# Leveller gradient against copper depletion in a through-silicon via

Copper depletion slows deposition on the floor of a via, while leveller depletion speeds it up. When both are weak, the depth and radius set the size of the net effect but cancel from its sign.

## Model

The via is a cylinder of radius $R$ and depth $L$, with $z$ measured from the mouth. The premises are:

- The shape is fixed and transport is steady diffusion, with coefficients $D_c$ for copper ions and $D_\ell$ for the leveller.
- The concentrations $c$ and $\ell$ are uniform over each cross-section and equal $c_0$ and $\ell_0$ at the mouth.
- Wall and floor consume leveller at the rate $k\ell$ per unit area.
- Growth is proportional to $c/(1+K\ell)$, with $K$ an inhibition constant and one prefactor for all surfaces. All current deposits copper, with $n=2$ electrons per ion.

With $i$ the magnitude of the current density at the mouth, the local value is

$$j=i\,\frac{c}{c_0}\,\frac{1+K\ell_0}{1+K\ell}.$$

The wall area per unit volume is $2/R$. With $F$ the Faraday constant, the balances are

$$D_\ell\frac{d^2\ell}{dz^2}=\frac{2k\ell}{R},\qquad D_c\frac{d^2c}{dz^2}=\frac{2j}{nFR}.$$

The diffusive fluxes into the floor are $k\ell(L)$ and $j(L)/nF$. The floor outgrows the mouth when $S=j(L)/i$ exceeds 1.

## Dimensional analysis

The bath and the current supply two inverse lengths and a dose:

$$p=\frac{k}{D_\ell},\qquad q=\frac{i}{nFD_cc_0},\qquad \kappa=K\ell_0,\qquad \theta=\frac{\kappa}{1+\kappa}.$$

Put $x=z/L$, $w=\ell/\ell_0$ and $u=c/c_0$. Primes denote $d/dx$, and the subscript 1 denotes a value at the floor. Then $w(0)=u(0)=1$ and

$$w''=Aw,\quad w'_1=-\varepsilon Aw_1;\qquad u''=Bmu,\quad u'_1=-\varepsilon Bm_1u_1, \tag{1}$$

where

$$A=\frac{2pL^2}{R},\quad B=\frac{2qL^2}{R},\quad \varepsilon=\frac{R}{2L},\quad m=\frac{1}{1-\theta+\theta w}.$$

Thus $S=m_1u_1$ depends on four groups, $A$, $B$, $\varepsilon$ and $\kappa$. The ratio $B/A=q/p$ and $\kappa$ contain no via dimension. With $\phi=\sqrt A$, the leveller profile is

$$w=\frac{\cosh\phi(1-x)+\varepsilon\phi\sinh\phi(1-x)}{M(\phi)},\qquad M(y)=\cosh y+\varepsilon y\sinh y.$$

## Weak depletion: the criterion

Write $\Delta=\theta A-B$. To second order in $A$ and $B$, equations (1) give

$$w=1-Af+A^2h,\qquad u=1-Bf-B\Delta h.$$

Here $f''=-1$ and $h''=-f$, both functions vanish at the mouth, $f'_1=\varepsilon$ and $h'_1=\varepsilon f_1$. Integration gives

$$f=(1+\varepsilon)x-\frac{x^2}{2},\qquad f_1=\frac12+\varepsilon,\qquad h_1=\frac5{24}+\frac{5\varepsilon}{6}+\varepsilon^2.$$

Dividing $u_1$ by $1-\theta+\theta w_1$ yields

$$S=1+\Delta f_1+\left[\theta A\Delta f_1^2-(\theta A^2+B\Delta)h_1\right]+\dots \tag{2}$$

At first order both species share the profile $f$. Their fractional losses at the floor are $Af_1=pG$ and $Bf_1=qG$, with the same length $G=L^2/R+L$. Hence $S\simeq1+G(\theta p-q)$, and for $pG\ll1$ and $qG\ll1$ the floor outgrows the mouth, to first order, if

$$\boxed{\frac{k}{D_\ell}\,\frac{K\ell_0}{1+K\ell_0}>\frac{i}{nFD_cc_0}} \tag{3}$$

Equivalently, $i<i_*=nFD_cc_0\,p\,\theta$.

Size returns at the next order. Setting $S=1$ in (2) gives $\Delta\simeq\theta A^2h_1/f_1$, so the threshold current density is

$$i_c=i_*\left[1-\gamma\,pG+\dots\right],\qquad \gamma=\frac{h_1}{f_1^2}=\frac56+\frac{R^2}{6(L+R)^2}. \tag{4}$$

The correction becomes of order one at $pG=1$, that is, at the depth $L_\times=\tfrac12\left(\sqrt{R^2+4R/p}-R\right)$.

## Bounds at any size

The function $v=u-1/m$ vanishes at the mouth, and $S-1=m_1v_1$. With $\sigma=B-\theta Aw$, equations (1) give

$$v''=Bmv+\sigma,\qquad v'_1=-\varepsilon(Bm_1v_1+\sigma_1).$$

If $B\ge\theta A$, then $\sigma\ge0$. A positive maximum of $v$ would then have $v''>0$ in the interior or $v'_1<0$ at the floor, and both are impossible. So $S\le1$: **criterion (3) is necessary at every size in this model.** Reversing the signs shows that $B\le\theta Aw_1$ gives $S\ge1$.

The same argument applied to $\partial u/\partial B$ shows that $S$ falls as $B$ rises. The threshold is therefore unique and obeys

$$i_*/M(\phi)\le i_c\le i_*.$$

## Limits of each parameter

### Dose

For $\kappa\ll1$, $\theta=\kappa(1-\kappa+\dots)$, and $i_*$ grows in proportion to the dose. For $\kappa\gg1$, $\theta=1-1/\kappa+\dots$, and $i_*$ saturates at $nFD_cc_0p$. The crossover is $\kappa=1$. For $p>q$, criterion (3) requires $\kappa>q/(p-q)$; for $p\le q$ no dose meets it.

### Shape

For $\varepsilon\ll1$ the wall dominates consumption: $G=(L^2/R)(1+2\varepsilon)$ and $\gamma\simeq5/6+2\varepsilon^2/3$. For $\varepsilon\gg1$, with cross-sections still taken as uniform, the floor dominates: $G=L[1+1/(2\varepsilon)]$ and $\gamma\simeq1-1/(6\varepsilon)$. The two contributions to $G$ are equal at $L=R$.

### Leveller consumption

Equation (4) covers small $A$. For large $A$ at fixed $B$, $\kappa$ and $\varepsilon$, the leveller is confined near the mouth, $w\simeq e^{-\phi x}$, and $m_1\to1+\kappa$. Put $\psi^2=(1+\kappa)B$, so that $u''=\psi^2u/(1+\kappa w)$. Multiplying by $\sinh\psi x$, integrating by parts and dropping the exponentially small $w_1$ gives

$$M(\psi)u_1=1+\psi\int_0^1\sinh(\psi x)\,u\,\frac{\kappa w}{1+\kappa w}\,dx.$$

The integrand is concentrated at $x\sim1/\phi$, where $u\simeq1$ and $\sinh\psi x\simeq\psi x$. In terms of the dilogarithm $\mathrm{Li}_2$,

$$S\simeq\frac{1+\kappa}{M(\psi)}\left[1-\frac{\psi^2}{A}\,\mathrm{Li}_2(-\kappa)\right].$$

The threshold therefore tends to

$$i_\infty=nFD_cc_0\,\frac{R\,\psi_\infty^2}{2L^2(1+\kappa)},\qquad M(\psi_\infty)=1+\kappa.$$

For small $\varepsilon$, $\psi_\infty\simeq(1-\varepsilon)\,\mathrm{arcosh}(1+\kappa)$. The threshold now scales as $R/L^2$ and is independent of $k$. The asymptotes $i_*$ and $i_\infty$ cross at $A_\times=\psi_\infty^2/\kappa$. Since $\mathrm{Li}_2(-\kappa)<0$, $i_c$ approaches $i_\infty$ from above, so it has a maximum at finite $k$.

### Current

For small $B$ at any $A$, setting $u=1$ in the sink terms of (1) gives

$$S\simeq m_1(1-BP),\qquad P=\int_0^1xm\,dx+\varepsilon m_1.$$

Copper depletion becomes of order one at $BP=1$. For large $B$, the WKB solutions $m^{-1/4}\exp(\pm\sqrt B\int\sqrt m\,dx)$, matched to both end conditions, give

$$S\simeq\frac{2m_1^{3/4}}{1+\varepsilon\sqrt{Bm_1}}\exp\left(-\sqrt B\int_0^1\sqrt m\,dx\right).$$

Thus $\ln S$ falls as $-\sqrt B$ times a constant, and the prefactor supplies the leading correction.

## Numbers for a 5 × 50 µm via

Take a diameter of 5 µm, a depth of 50 µm and a model leveller standing for a Janus-green-type additive. All the following parameters are assumed, so the results are the model's.

| Parameter | Assumed value |
|---|---|
| $c_0$ | 800 mol/m³ |
| $D_c$ | 5 × 10⁻¹⁰ m²/s |
| $\ell_0$ | 0.01 mol/m³ |
| $D_\ell$ | 4 × 10⁻¹⁰ m²/s |
| $K$ | 300 m³/mol |
| $k$ | 5 × 10⁻⁸ m/s |
| $i$ | 5 A/m² |

These give $\kappa$ = 3, $\varepsilon$ = 0.0250, $A$ = 0.250, $B$ = 0.130 and $G$ = 1.05 mm. The depletion measures are $pG$ = 0.131 and $qG$ = 0.0680.

Criterion (3) is met, since $\theta p$ = 93.8 m⁻¹ exceeds $q$ = 64.8 m⁻¹. It requires $\kappa$ above 1.08 at this current. The ratio $S$ is 1.030 at first order, 1.021 from (2) and 1.021 from a numerical solution of (1). The corresponding thresholds are $i_*$ = 7.24 A/m², 6.44 A/m² from (4), and 6.52 A/m² numerically.

Changing one parameter at a time, the crossovers lie at:

- depth $L_\times$ = 140 µm;
- consumption constant $k$ = 2.71 × 10⁻⁷ m/s, where $A_\times$ = 1.35, with the large-$k$ limit $i_\infty$ = 39.1 A/m²;
- current density 68.0 A/m², where $BP=1$.

At the same radius, bath and current, the depth acts as follows.

| $L$ (µm) | $pG$ | $S$, first order | $S$, numerical | $i_c/i_*$, numerical |
|---|---|---|---|---|
| 10 | 0.00625 | 1.0014 | 1.0014 | 0.995 |
| 25 | 0.0344 | 1.0080 | 1.0073 | 0.972 |
| 50 | 0.131 | 1.0304 | 1.0214 | 0.901 |
| 150 | 1.14 | 1.2651 | 0.8415 | 0.501 |

In the shallowest via the threshold is within one percent of the size-independent value $i_*$. The deepest via lies beyond $L_\times$, and its floor grows more slowly than its mouth although (3) is satisfied.

How deep can the via be before the size-independent criterion (3) misleads? The plot shows the numerical threshold $i_c$ against depth for the same bath and a diameter of 5 µm, together with the expansion (4) and the bounds $i_*$ and $i_*/M(\phi)$. The threshold stays near $i_*$ = 7.24 A/m² in shallow vias, but drops below the applied 5 A/m² before the depth reaches $L_\times$ = 140 µm, and beyond that crossing the floor no longer outgrows the mouth.

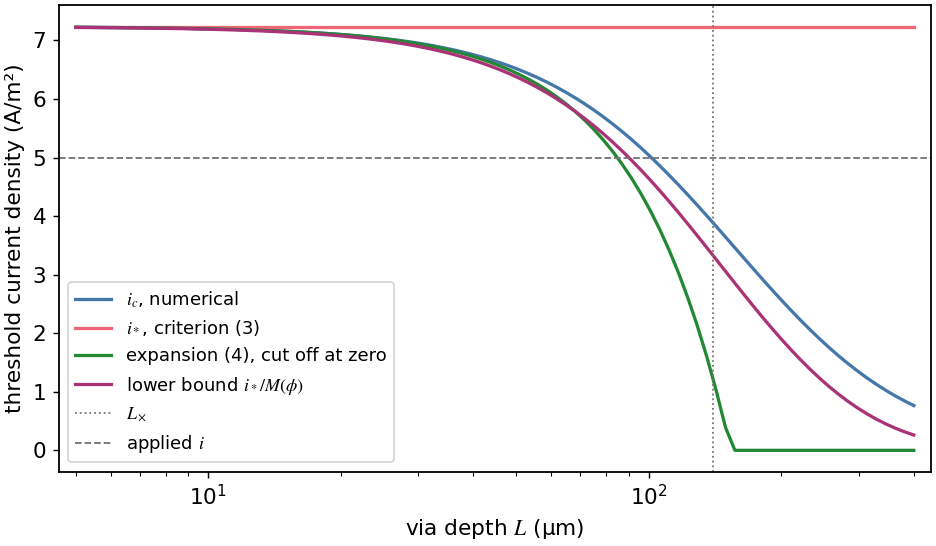

